# Recovering a lost time step from a diffused antimony profile

**Student:** My explicit solver diffused a buried antimony layer in silicon at 1100 °C for 600 s on a 10 nm grid. I lost the input file, so I know neither the diffusivity $D$ nor the time step $\tau$. The log kept two moments of the final profile. I can get $D$ from the variance, but surely $\tau$ is gone: a Gaussian has no memory of time steps.

**Lecturer:** Your profile isn't a Gaussian. Let's fix the premises first. $D$ is constant, and all the dose starts on one node. The scheme is

$$C_j^{n+1}=C_j^n+r\,(C_{j+1}^n-2C_j^n+C_{j-1}^n),\qquad r=\frac{D\tau}{h^2},$$

with $N$ equal steps, so $t=N\tau$. The end nodes stay at zero throughout. Moments are taken about the starting node, per unit dose. These values are made for the exercise and rounded as a log would round them:

| Quantity | Value | Largest rounding error |
|---|---|---|
| second moment $Q$ | 1028 nm² | 0.5 nm² |
| fourth moment $M$ | 3.113 × 10⁶ nm⁴ | 500 nm⁴ |

**Student:** And where would $\tau$ hide in there?

**Lecturer:** In the truncation error. Pass a smooth function $C(x,t)$ through the node values and expand, keeping $r$ fixed:

$$C_t+\frac{\tau}{2}C_{tt}=D\,C_{xx}+\frac{Dh^2}{12}C_{xxxx}+O(h^4).$$

To leading order $C_{tt}=D^2C_{xxxx}$, and $\tau=rh^2/D$. Hence the modified equation is

$$C_t=D\,C_{xx}+E\,C_{xxxx}+O(h^4),\qquad E=\frac{Dh^2}{12}(1-6r).$$

**Student:** That assumes smoothness. You just put all my antimony on one node!

**Lecturer:** Fair, so we get the moments from the scheme itself. Multiply it by $x_j^2$ or $x_j^4$ and sum over the nodes, shifting the index. Since

$$(x+h)^2+(x-h)^2-2x^2=2h^2,$$
$$(x+h)^4+(x-h)^4-2x^4=12h^2x^2+2h^4,$$

each step gives

$$Q_{n+1}=Q_n+2rh^2,\qquad M_{n+1}=M_n+12rh^2Q_n+2rh^4.$$

Both moments start at zero. After $N$ steps, $Q=2Nrh^2=2Dt$, and

$$M=12r^2h^4N(N-1)+2rh^4N=3Q^2+h^2Q(1-6r).$$

The last term equals $24Et$. The coefficient in the modified equation is therefore readable from the moments, with no smoothness needed.

**Student:** Then I subtract: $M-3Q^2$ is −57352 nm⁴. But that's a small difference of large numbers. Why should I believe it?

**Lecturer:** Carry the errors through. To first order, the largest error of the difference is

$$\delta(M-3Q^2)=\delta M+6Q\,\delta Q,$$

which is 3600 nm⁴. The variance supplies the larger part. The difference stays negative over the whole range of rounding, so $E<0$ and $r>1/6$. Dividing by $24t$ gives $E$ = -3.98 ± 0.25 nm⁴/s.

**Student:** That is a poor measurement. The time step will be just as vague.

**Lecturer:** No, as the number of steps will show. Put $r=Q/(2Nh^2)$ into the formula for $M$ and solve:

$$\frac1N=1+\frac{h^2}{3Q}-\frac{M}{3Q^2}.$$

The logged values give $N$ = 19.8. The right side falls with $M$, and its derivative with respect to $Q$ is $(2M-h^2Q)/(3Q^3)$, which is positive here. So the extremes of $N$ sit at opposite corners of the rounding box: the smallest at $(Q+\delta Q,\,M-\delta M)$, the largest at $(Q-\delta Q,\,M+\delta M)$. They are 19.38 and 20.24.

**Student:** And a number of steps is an integer. There's one integer in that interval.

**Lecturer:** So $N$ = 20, and $\tau=t/N$ = 30 s. Neither carries a rounding error any more.

$Q$ is varied along the horizontal axis, and the two curves give $N$ for $h$ = 10 nm, with $M$ held at the ends of its rounding range, 3.1125 × 10⁶ and 3.1135 × 10⁶ nm⁴. Between the vertical lines, which bound the logged $Q$, both curves cross $N$ = 20, but neither reaches 19 or 21.

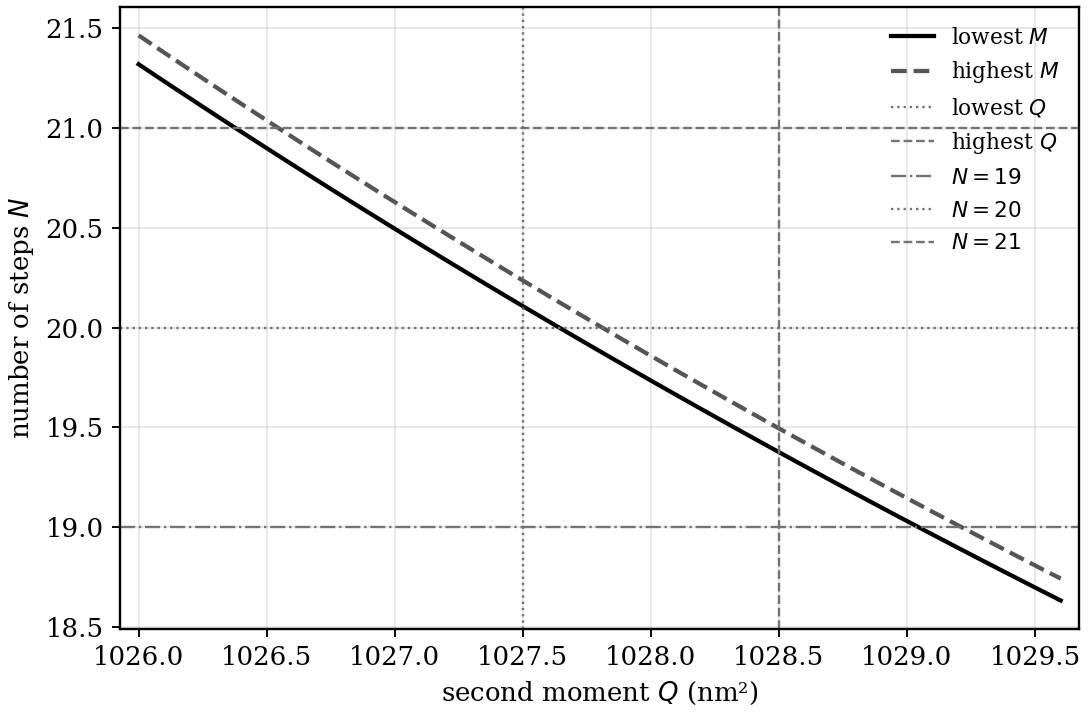

**Student:** Good. Then I take $D=Q/(2t)$ from the logged variance and I'm done.

**Lecturer:** You can do better. With $N$ known, $M$ depends on $Q$ alone:

$$M=3\left(1-\frac1N\right)Q^2+h^2Q.$$

Its positive root is

$$Q=\frac{S-h^2}{6(1-1/N)},\qquad S=\sqrt{h^4+12\left(1-\frac1N\right)M}.$$

Differentiating the quadratic gives $dM/dQ=6(1-1/N)Q+h^2=S$, so $\delta Q=\delta M/S$.

**Student:** Hold on. You used $M$ to find $N$, and now you use it again to find $Q$. Isn't that counting the same evidence twice?

**Lecturer:** No. The first use excluded every other integer, whatever the true moments inside the rounding box. The second asks which $Q$ agrees with the remaining $N$ and with the logged $M$. The answer is 1027.73 ± 0.08 nm², and this interval lies inside the one allowed by the logged variance. It is also narrower. The errors now follow from

$$\delta D=\frac{\delta Q}{2t},\qquad \delta r=\frac{\delta Q}{2Nh^2},\qquad \delta E=\frac{h^2}{24t}\,|1-12r|\,\delta Q.$$

The last one comes from differentiating $E=\dfrac{h^2Q}{24t}\left(1-\dfrac{3Q}{Nh^2}\right)$.

| Parameter | Inferred value | Error |
|---|---|---|
| $D$ | 0.85644 nm²/s | 0.00007 nm²/s |
| $r$ | 0.25693 | 0.00002 |
| $E$ | -3.865 nm⁴/s | 0.001 nm⁴/s |

This $D$ belongs to the made-up run; it is no measured property of antimony in silicon.

**Student:** So my run had an error of order $h^2$, and $r=1/6$ would have removed it. What remains then?

**Lecturer:** Take a cosine of wavenumber $k$. One step multiplies it by $G=1-4r\sin^2(kh/2)$. Expanding the logarithm at fixed $r$ gives

$$N\ln G=-Dk^2t+Dt\left[\frac{h^2k^4}{12}(1-6r)-h^4k^6\left(\frac1{360}-\frac r{12}+\frac{r^2}{3}\right)+O(h^6)\right].$$

At $r=1/6$ the bracket becomes $h^4k^6/540+O(h^6)$. For a periodic profile made of finitely many cosines, sampled exactly at the start, the error at fixed $t$ is therefore of order $h^4$.

**Student:** But I can't have $r=1/6$! It needs $N_*=6Dt/h^2$ steps, which is 30.83 for my run. Now your integer works against you.

**Lecturer:** Round $N_*$ to the nearest positive integer $N'$. The new ratio satisfies $6r'=N_*/N'$, so

$$|1-6r'|=\frac{|N'-N_*|}{N'}\le\frac1{2N'}.$$

At fixed $t$, $N'$ grows as $h^{-2}$, so $1-6r'$ is itself of order $h^2$. It multiplies $h^2$ in the bracket, and the product is of order $h^4$. Rounding the step count keeps the fourth order.

**Student:** Show me on my own grid.

**Lecturer:** Use 31 steps of 19.4 s. For a cosine of wavelength 200 nm, the relative error of the final amplitude has magnitude 0.0023 with your old step and 3.2 × 10⁻⁵ with the new one. Both follow from $G^N e^{Dk^2t}-1$ with the inferred $D$.